# Pattern loading through a gas diffusion layer: limits and scaling

## Premises and conventions

I want to know how much of the chemical contrast between Ru and SiO₂ blocks survives when a Ru precursor has to diffuse to them, and how the answer scales with pitch. By loading I mean the lowering of the precursor concentration at the surface by the uptake itself. I work from three premises.

1. The surface is flat and lies at $z=0$. Its pattern is uniform in $y$ and periodic in $x$, with pitch $P$ and wavenumber $q=2\pi/P$.
2. A stagnant gas layer fills $0<z<d$. The precursor is dilute, has number density $c$ and constant diffusivity $D$, and does not react in the gas. The top of the layer is held at $c_0$. The mean free path $\lambda$ is small against both $d$ and $1/q$.
3. The flux into the surface is $J=k(x)\,c$, with an uptake velocity $k\ge0$ that is fixed in time. Molecules stay where they react, and the gas is in a steady state.

The problem is then

$$\nabla^2c=0,\qquad c(x,d)=c_0,\qquad D\,\partial_zc\big|_{z=0}=k(x)\,c(x,0).$$

I start with $k=k_0+k_1\cos qx$ and turn to sharp blocks afterwards. Angle brackets denote an average over one period.

## Dimensional analysis

The problem is linear in $c$, so $c_0$ drops out of every concentration ratio. Five quantities remain, $D$, $d$, $q$, $k_0$ and $k_1$, built from length and time. Buckingham's theorem leaves three groups, which I choose as

$$\varepsilon=\frac{k_1}{k_0},\qquad \mathrm{Da}=\frac{k_0d}{D},\qquad Q=qd.$$

They are the contrast, the Damköhler number and the layer thickness measured against the pattern. With the reaction length $\ell=D/k_0$ I have $\mathrm{Da}=d/\ell$ and $q\ell=Q/\mathrm{Da}$. The pitch can therefore be compared with two lengths, $d$ and $\ell$, and I need the solution to decide which one sets the crossover.

## The filter

For $k_1=0$ the profile is linear, $c=c_s(1+z/\ell)$, and the condition at the top gives

$$c_s=\frac{c_0}{1+\mathrm{Da}}.$$

A harmonic correction that vanishes at $z=d$ has the form

$$a_1\cos qx\;\frac{\sinh q(d-z)}{\sinh qd}.$$

Its contribution to $D\,\partial_zc$ at the surface is $-Ga_1\cos qx$, where $G=Dq\coth qd$ is the transfer velocity of the gas for this wavenumber. To first order in $k_1$ the surface condition reads $-Ga_1=k_0a_1+k_1c_s$. The modulation $m$, defined as the cosine amplitude of the surface concentration divided by its mean, is

$$\boxed{m=-\frac{k_1}{k_0+Dq\coth qd}}\qquad(k_1\ll k_0).$$

The minus sign puts the concentration minima over the most reactive places. In the dimensionless groups,

$$m=-\varepsilon F,\qquad F(Q)=\frac{\mathrm{Da}}{\mathrm{Da}+g(Q)},\qquad g(Q)=Q\coth Q.$$

The derivative $g'=(\sinh2Q-2Q)/(2\sinh^2Q)$ is positive, so $F$ falls monotonically as the pitch shrinks. The concentration is a low-pass image of the reactivity pattern.

The flux $J=kc$ has the relative modulation $\varepsilon+m=\varepsilon(1-F)$. I can thus read $F$ as the fraction of the chemical contrast that diffusion removes from the uptake.

## Coarse and fine pitch

**Coarse pitch, $Q\ll1$.** From $g=1+Q^2/3+O(Q^4)$ I get

$$F=F_0\left[1-\frac{Q^2}{3(1+\mathrm{Da})}+O(Q^4)\right],\qquad F_0=\frac{\mathrm{Da}}{1+\mathrm{Da}}.$$

The plateau $F_0$ is also what I obtain by linearising $c_0/(1+kd/D)$ in $k$: each column of gas feeds the surface directly beneath it. Lateral diffusion enters at order $Q^2$ and reduces the modulation.

**Fine pitch, $Q\gg1$.** Now $g=Q[1+2e^{-2Q}+O(e^{-4Q})]$, which gives

$$F=\frac{1}{1+q\ell}\left[1-\frac{2q\ell}{1+q\ell}\,e^{-2Q}+O(e^{-4Q})\right].$$

The disturbance decays upward as $e^{-qz}$, so the thickness $d$ has left the leading term. If in addition $q\ell\gg1$,

$$F\simeq\frac{1}{q\ell}\left(1-\frac{1}{q\ell}\right),\qquad m\simeq-\frac{k_1P}{2\pi D}.$$

On this tail the modulation fades in proportion to the pitch, and $k_0$ has dropped out of the leading term of $m$ as well. Because $\coth Q>1$, the inequality $F<1/(1+q\ell)$ holds at every pitch.

The same two expansions describe the thickness at fixed pitch. A thin layer has $G\simeq D/d$, and a thick one has $G\simeq Dq$. The two meet at $d=P/2\pi$, above which the modulation approaches its thick-layer value exponentially.

## Slow and fast uptake

At fixed $Q$, expanding in $\mathrm{Da}/g$ or in its inverse gives

$$F\simeq\frac{\mathrm{Da}}{g}\left(1-\frac{\mathrm{Da}}{g}\right)\quad(\mathrm{Da}\ll g),$$

$$1-F\simeq\frac{g}{\mathrm{Da}}\left(1-\frac{g}{\mathrm{Da}}\right)\quad(\mathrm{Da}\gg g).$$

In the first regime the uptake follows the surface chemistry. In the second its modulation shrinks to $\varepsilon g/\mathrm{Da}$, because a more reactive place lowers its own concentration nearly in proportion.

The crossover is at $\mathrm{Da}=g(Q)$, that is, $k_0=G$. The mean concentration has its own crossover at $\mathrm{Da}=1$. In the range $1\ll\mathrm{Da}\ll Q$ the surface is therefore strongly depleted as a whole while the contrast of its uptake is nearly intact.

## The crossover pitch

I define the half-loading pitch $P_h=2\pi d/Q_h$ by $F(Q_h)=F_0/2$. This reduces to

$$Q_h\coth Q_h=2+\mathrm{Da},$$

which has a single positive root because $g$ rises monotonically from 1.

For $\mathrm{Da}\to0$ the root is $Q_*$ = 1.915. At that point $\coth Q_*=2/Q_*$, so $g'=Q_*-2/Q_*$ and

$$Q_h=Q_*+\frac{Q_*}{Q_*^2-2}\,\mathrm{Da}+O(\mathrm{Da}^2).$$

For slow uptake $P_h$ thus tends to 3.28 times $d$, whatever the chemistry.

For large $\mathrm{Da}$ I write the condition as $Q_h=(\mathrm{Da}+2)\tanh Q_h$ and iterate once:

$$Q_h\simeq(\mathrm{Da}+2)\left[1-2e^{-2(\mathrm{Da}+2)}\right],\qquad P_h\simeq\frac{2\pi\ell}{1+2\ell/d}.$$

For fast uptake $P_h$ tends to $2\pi\ell$, whatever the thickness. The two limiting pitches coincide at $\mathrm{Da}=Q_*$. Up to a factor of order one, the shorter of $d$ and $\ell$ sets the crossover.

## Corrections in the contrast

The condition $k\ge0$ restricts the cosine pattern to $\varepsilon\le1$. To go beyond first order I expand $c(x,0)=a_0+\sum_{n\ge1}a_n\cos nqx$ and write $F_n=F(nQ)$. Multiplication by $\cos qx$ couples neighbouring harmonics, and the surface condition becomes

$$\frac Dd\,(c_0-a_0)=k_0a_0+\frac{k_1a_1}{2},$$

$$a_1=-\varepsilon F_1\left(a_0+\frac{a_2}{2}\right),\qquad a_n=-\frac{\varepsilon F_n}{2}\,(a_{n-1}+a_{n+1})\quad(n\ge2).$$

To leading order $a_2=-\varepsilon F_2a_1/2$. Substituting this into the equation for $a_1$ yields

$$m=\frac{a_1}{a_0}=-\varepsilon F_1\left[1+\frac{\varepsilon^2F_1F_2}{4}+O(\varepsilon^4F_1^4)\right].$$

Each coupling carries a factor $\varepsilon F_n\le\varepsilon F_1$, so the expansion parameter is $\varepsilon F_1$. On the fine-pitch tail the boxed result therefore extends to contrasts of order one.

The equation for the mean gives $a_0=c_0/(1+k_{\rm eff}d/D)$, with

$$k_{\rm eff}=\frac{\langle J\rangle}{a_0}=k_0\left[1-\frac{\varepsilon^2F_1}{2}+O(\varepsilon^4)\right].$$

A patterned surface takes up less than a uniform one with the same $k_0$, since its reactive parts sit in the depleted gas. As the pitch shrinks, $k_{\rm eff}\to k_0$ and $a_0\to c_0/(1+\mathrm{Da})$. Fine pitch removes the modulation and leaves the mean depletion in place.

## Sharp blocks and their selectivity

I now take stripes of equal width, with uptake velocity $k_R$ on Ru and $k_S<k_R$ on SiO₂. Let $\sigma=+1$ on Ru, centred at $x=0$, and $\sigma=-1$ on SiO₂. Then

$$k=k_0(1+\eta\sigma),\qquad k_0=\frac{k_R+k_S}{2},\qquad\eta=\frac{k_R-k_S}{k_R+k_S},$$

$$\sigma=\frac4\pi\sum_{n\ \rm odd}\frac{(-1)^{(n-1)/2}}{n}\cos nqx.$$

Write $c(x,0)=a_0(1+w)$ with $\langle w\rangle=0$. The average of $w$ is $\delta=\langle\sigma w\rangle$ over Ru and $-\delta$ over SiO₂. I define the selectivity $S$ as the ratio of the mean fluxes into the two materials, so

$$\frac{S}{S_0}=\frac{1+\delta}{1-\delta},\qquad S_0=\frac{k_R}{k_S}.$$

Let $K$ be the operator that deletes the mean of a function and multiplies its $n$th harmonic by $F_n$. The surface condition is $w=-\eta K[\sigma(1+w)]$, and its first order gives

$$\delta_1=-\eta\langle\sigma K\sigma\rangle=-\frac{8\eta}{\pi^2}\sum_{n\ \rm odd}\frac{F_n}{n^2}.$$

A selective process has $\eta$ close to 1, so I need a bound on the higher orders. With $u=K^{1/2}\sigma$ and the symmetric operator $B=\eta K^{1/2}\sigma K^{1/2}$, the full solution is $\delta=-\eta\langle u\,(1+B)^{-1}u\rangle$.

Multiplication by $\sigma$ preserves the mean square and exchanges odd and even harmonics. The largest factor in $K$ is $F_1$ on the odd harmonics and $F_2$ on the even ones, so $\|B\|^2\le\eta^2F_1F_2<1$. Since $u$ consists of odd harmonics, the odd powers of $B$ drop out of the geometric series. The even powers contribute non-negative terms, and summing their bounds gives

$$1\le\frac{\delta}{\delta_1}\le\frac{1}{1-\eta^2F_1F_2}.$$

In particular $\delta<0$, so loading lowers the selectivity at every pitch.

**Coarse blocks.** As $Q\to0$ each $F_n$ tends to $F_0$, and $w=-\eta F_0\sigma$ solves the full surface condition. Hence

$$\delta\to-\eta F_0,\qquad\frac{S}{S_0}\to\frac{1+k_Sd/D}{1+k_Rd/D}.$$

**Fine blocks.** For $Q\gg1$ and $q\ell\gg1$ I insert $F_n\simeq(nq\ell)^{-1}-(nq\ell)^{-2}$. The sums of $n^{-3}$ and $n^{-4}$ over odd $n$ are $7\zeta(3)/8$ and $\pi^4/96$, with $\zeta$ the Riemann zeta function. They give

$$\delta\simeq-\frac{7\zeta(3)}{\pi^2}\,\frac{\eta}{q\ell}\left[1-\frac{\pi^4}{84\,\zeta(3)\,q\ell}\right].$$

By the bound above, the higher orders in $\eta$ change this by a relative amount of order $(q\ell)^{-2}$ at most. Both displayed terms therefore hold at full contrast.

Keeping the fractional loss $1-S/S_0$ below a tolerance $\xi$ requires $-\delta<\xi/(2-\xi)$. The leading term turns this into a pitch limit,

$$P_\xi=\frac{2\pi^3}{7\zeta(3)}\,\frac{\ell}{\eta}\,\frac{\xi}{2-\xi}.$$

If I take $D$ inversely proportional to the total pressure, with $k_R$ and $k_S$ fixed, the relative concentration contrast $\delta$ on the tail depends on the product of pressure and pitch. Halving the pressure then doubles $P_\xi$.

## Numbers for a model Ru/SiO₂ surface

I set the temperature to $T$ = 500 K and assume a precursor mass $M$ = 300 amu, a diffusivity $D$ = 5 cm²/s and a layer thickness $d$ = 5 mm. I define reaction probabilities $s$ by $k=s\bar v/4$, where $\bar v=\sqrt{8k_BT/\pi M}$ is the mean molecular speed. For these I assume 0.01 on Ru and 0.0001 on SiO₂. All the results below belong to this model.

The mean speed is 188 m/s, which gives $k_R$ = 47.0 cm/s and $k_S$ = 0.470 cm/s. It follows that $S_0$ = 100, $\eta$ = 0.980, $\ell$ = 2.11 mm and Da = 2.37. The plateau is $F_0$ = 0.703, and the mean concentration at fine pitch is 0.297 of $c_0$.

The half-loading pitch is 7.189 mm from the root and 7.186 mm from $2\pi\ell/(1+2\ell/d)$. The limiting pitches $2\pi d/Q_*$ = 16.4 mm and $2\pi\ell$ = 13.2 mm both exceed it, so the correction $2\ell/d$ matters at this Da.

I define the mean free path by $D=\lambda\bar v/3$, which gives 7.99 µm. Premise 2 then confines the results to pitches well above $2\pi\lambda$ = 50.2 µm. With $\bar s$ the average of the two probabilities, $\lambda/\ell=3\bar s/4$. The tail $q\ell\gg1$ thus overlaps the continuum range $q\lambda\ll1$ when $\bar s\ll1$.

In the table, $-\delta_1$ is the lower bound on $-\delta$, and the range of $S/S_0$ follows from the two bounds.

| $P$ (mm) | $q\lambda$ | $F_1$ | $-\delta_1$ | Upper bound on $-\delta$ | $S/S_0$ |
|---|---|---|---|---|---|
| 0.5 | 0.100 | 0.0364 | 0.0304 | 0.0305 | 0.941 to 0.941 |
| 1 | 0.0502 | 0.0702 | 0.0588 | 0.0590 | 0.889 to 0.889 |
| 2 | 0.0251 | 0.131 | 0.110 | 0.111 | 0.800 to 0.802 |
| 5 | 0.0100 | 0.274 | 0.232 | 0.242 | 0.610 to 0.624 |
| 10 | 0.00502 | 0.429 | 0.367 | 0.413 | 0.415 to 0.463 |

Up to a pitch of 2 mm the two bounds on $\delta$ agree to better than 1 percent. In the coarse limit $S/S_0$ falls to 0.184, so the same surface chemistry delivers a selectivity of 18.4 instead of 100.

For a tolerance $\xi$ = 0.1 the pitch limit is $P_\xi$ = 0.834 mm. At that pitch the full sum and its upper bound limit the loss to 0.0947, which is within the tolerance.

The two bounds on $-\delta$ merge at fine pitch, where they approach the leading term proportional to $P$, and near $P_\xi$ they lie just below that term. I plot all three against the pitch at fixed $d$ = 5 mm, Da = 2.37 and $\eta$ = 0.980. As the blocks widen, the lower bound levels off at the exact coarse limit $\eta F_0$ = 0.689, while the upper bound overshoots it and ceases to be useful.

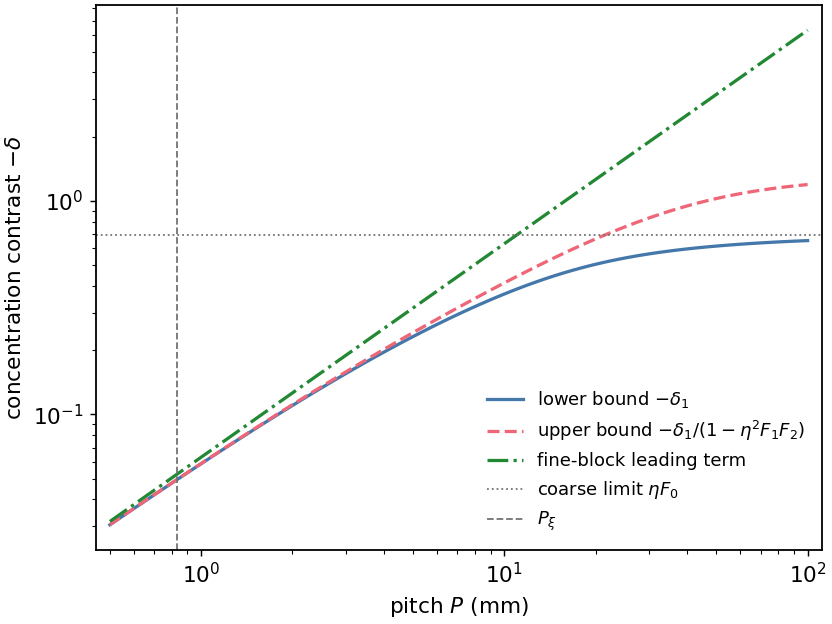

## The time window

Premise 3 needs a gas that has settled and a surface whose sites are still mostly free. A departure from the steady state vanishes at $z=d$, and uptake with $k\ge0$ cannot increase its mean square. By Wirtinger's inequality its root mean square then decays at least as fast as $e^{-t/\tau}$, with

$$\tau=\frac{4d^2}{\pi^2D}.$$

The maximum principle gives $c\le c_0$. If each reacting molecule occupies one of $n_s$ sites per unit area, the fraction consumed after a time $t$ is at most $t/t_s$, with

$$t_s=\frac{n_s}{k_Rc_0}.$$

I assume $n_s$ = 2 nm⁻² and a precursor partial pressure $p$ = 0.01 Pa at the top of the layer, so that $c_0=p/k_BT$. Then $\tau$ = 20.3 ms and $t_s$ = 2.94 s, a ratio of 145. The model thus has a window $\tau\ll t\ll t_s$ early in the precursor pulse, and the selectivities above are the ratios of the uptake rates within it.